Integrated Kisliuk dose law for a mobile precursor

The question is how much Cl₂ must strike a Si(100) surface at 120 K to reach a chosen chlorine coverage. In the model, a molecule first enters a weakly bound, mobile precursor state. It may then be captured by abstraction: one Cl atom bonds to one empty site, and the other atom leaves the surface without filling a site. One capture therefore fills one site. The duration of a precursor's life is neglected: each life ends, by capture or desorption, before the next molecule arrives.

Symbols and conventions

θ = filled sites divided by all sites, with θ = 0 at time t = 0
N = number of sites per unit area
F = constant flux of Cl₂ molecules per unit area and time
S = probability that an arriving molecule is captured
S₀ = value of S on the empty surface, with S₀ > 0
K = constant precursor parameter, with K ≥ 0

The Kisliuk capture probability is

S(θ) = S₀ (1 − θ) / (1 − θ + Kθ).

The number of molecules that have arrived per site is Ft/N. Multiplied by S₀, it gives the scaled dose x = S₀Ft/N. The result to be derived, for 0 ≤ θ < 1, is

x = (1 − K) θ − K ln(1 − θ).

Derivation 1: integrate the site balance

Step 1. In a short time dt, F dt molecules arrive per unit area and a fraction S(θ) is captured. Each capture fills one site, so

N dθ/dt = F S(θ).

Stop and predict: which variable should be collected on which side?

Step 2. Since S(θ) is positive for θ < 1, divide by it and multiply by S₀/N:

(S₀F/N) dt = [(1 − θ + Kθ)/(1 − θ)] dθ.

The left side is dx. The right side splits into two parts:

dx = [1 + Kθ/(1 − θ)] dθ.

Stop and predict: how can θ/(1 − θ) be rewritten so that each term has an elementary integral?

Step 3. Write θ = 1 − (1 − θ) in the numerator. Then θ/(1 − θ) = 1/(1 − θ) − 1, and

dx = [(1 − K) + K/(1 − θ)] dθ.

Step 4. Integrate from the empty surface to coverage θ. The first term gives (1 − K)θ. The second gives −K ln(1 − θ), because the derivative of −ln(1 − θ) is 1/(1 − θ). Both vanish at θ = 0, so no constant remains:

x = (1 − K) θ − K ln(1 − θ).

Derivation 2: count molecules, one capture at a time

This route uses neither the formula for S(θ) nor a differential equation. It follows individual precursors on M sites, of which n are filled.

Step 1. An arriving molecule enters the precursor state with probability α, whether it lands over a filled or an empty site; otherwise it returns to the gas. Each site visit of a precursor falls on any of the M sites with equal chance, independently of earlier visits. The possible outcomes are:

- Over an empty site: capture with probability a, desorption with probability b, otherwise a hop to the next visit.
- Over a filled site: desorption with probability f, otherwise a hop to the next visit.

Here a > 0, and precursors do not interact. For one visit,

chance of capture: c = a(M − n)/M
chance of desorption: d = [b(M − n) + fn]/M.

Stop and predict: on average, how many precursors desorb before one is captured?

Step 2. Hops end no precursor's life, so the endings are captures and desorptions in the ratio c to d. The mean number of desorptions before the first capture is d/c. Adding the captured molecule itself, the mean number of precursors needed is

1 + d/c = 1 + b/a + (f/a) n/(M − n).

Each precursor costs 1/α arrivals on average. The mean number of arrivals needed to fill the next site is therefore

Aₙ = (1/α) [1 + b/a + (f/a) n/(M − n)].

Step 3. On the empty surface n = 0, and the capture probability is the inverse of A₀:

S₀ = αa/(a + b).

Define K = f/(a + b). Substitution gives

S₀Aₙ = 1 + K n/(M − n).

Stop and predict: what must be added up to obtain the dose for m filled sites?

Step 4. Add the costs of all fillings, from n = 0 to n = m − 1, and call the total mean number of arrivals D. Since n/(M − n) = M/(M − n) − 1,

S₀D/M = (1 − K) m/M + K H,

where H = 1/(M − m + 1) + 1/(M − m + 2) + … + 1/M.

Step 5. Let M grow with m/M → θ < 1. Because 1/y decreases with y, comparing each term of H with the integral of 1/y over the neighbouring unit intervals gives

ln[(M + 1)/(M − m + 1)] ≤ H ≤ ln[M/(M − m)].

Both bounds tend to −ln(1 − θ), and so does H.

Step 6. It remains to show that the mean describes a single large surface. While n is fixed, successive arrivals have the same independent chance 1/Aₙ of capture. The number of arrivals until capture then has variance Aₙ² − Aₙ, which is at most Aₙ². Since Aₙ grows or stays constant with n, the variance of the total arrivals divided by M is at most mA²/M², where A is the cost of the last filling. For fixed θ < 1, A stays bounded, so this variance tends to zero. For independent arrivals at constant flux, the number per site in time t tends to Ft/N. Hence D/M may be replaced by Ft/N:

S₀Ft/N = (1 − K) θ − K ln(1 − θ).

Read the two limits

Stop and predict: what remains at K = 0, and what at K = 1?

At K = 0, x = θ. Uptake is linear until the sites are filled: a precursor over a filled site keeps moving until it meets an empty one.

At K = 1, x = −ln(1 − θ), or θ = 1 − exp(−x). This is Langmuir uptake, with S = S₀(1 − θ).

Between these limits, the cost of the next site relative to the first is dx/dθ = 1 + Kθ/(1 − θ). It reaches 2 at θ = 1/(1 + K). A smaller K thus moves this doubling to higher coverage.

Work through a model dose

Take these assumed parameters for the model surface at 120 K: α = 0.8, a = 0.45, b = 0.05, f = 0.05 and N = 7 × 10¹⁴ cm⁻². Step 3 of the second derivation gives S₀ = 0.72 and K = 0.10. The cost of a site doubles at θ = 0.909, compared with θ = 1/2 for K = 1.

The scaled doses x are:

θ = 0.5: model 0.519; K = 0 gives 0.5; K = 1 gives 0.693
θ = 0.9: model 1.04; K = 0 gives 0.9; K = 1 gives 2.30
θ = 0.99: model 1.35; K = 0 gives 0.99; K = 1 gives 4.61

The model, with K = 0.10, is compared here with the limits K = 0 and K = 1 through the scaled dose x needed to reach each coverage θ. Its curve stays near the K = 0 line over most of the range and turns up steeply only close to full coverage, whereas the K = 1 curve pulls away much earlier.

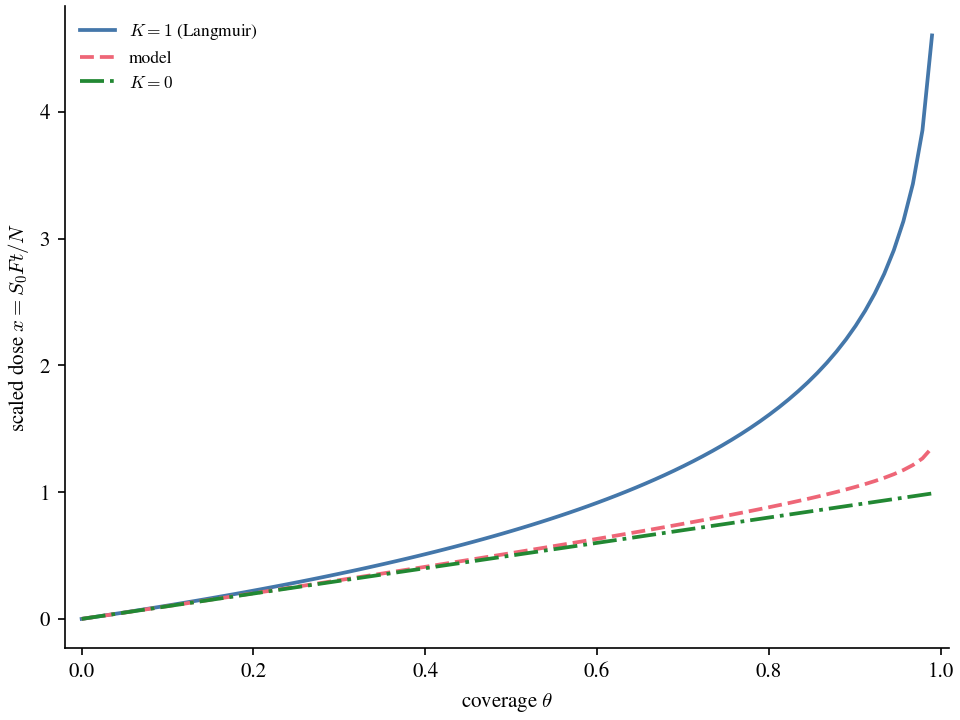

To turn dose into time, let the Cl₂ be an ideal gas in equilibrium at temperature T = 300 K and pressure p = 10⁻⁵ Pa, with molecular mass m₂ = 70.9 amu. Its flux onto the surface is

F = p/√(2πm₂k_BT) = 1.81 × 10¹³ cm⁻² s⁻¹.

Stop and predict: should the exposure to θ = 0.9 be longer or shorter than for Langmuir uptake with the same S₀?

From t = Nx/(S₀F), the model needs 56.0 s, while K = 1 needs 124 s. The exposure is shorter because K < 1: a visit to a filled site ends a precursor's life less often (chance f = 0.05) than a visit to an empty site does (chance a + b = 0.50).

What each route assumes

Both routes assume an initially empty surface, constant flux, precursor lives of neglected duration, one site filled per capture, no loss of bonded chlorine, and constant S₀ and K during the exposure.

Derivation 1 also assumes that coverage can be treated as a smooth variable and that the capture probability depends on coverage through the stated Kisliuk formula. It needs no picture of the individual hops.

Derivation 2 assumes the hopping picture instead: equal trapping over filled and empty sites, independent visits with equal chance for every site, fixed outcome probabilities, non-interacting precursors, independent arrivals and a large number of sites. Together with the premises shared by both routes, these give S₀, K and the dose law. The inverse cost 1/Aₙ, with n/M = θ, then reproduces the Kisliuk formula with which Derivation 1 began.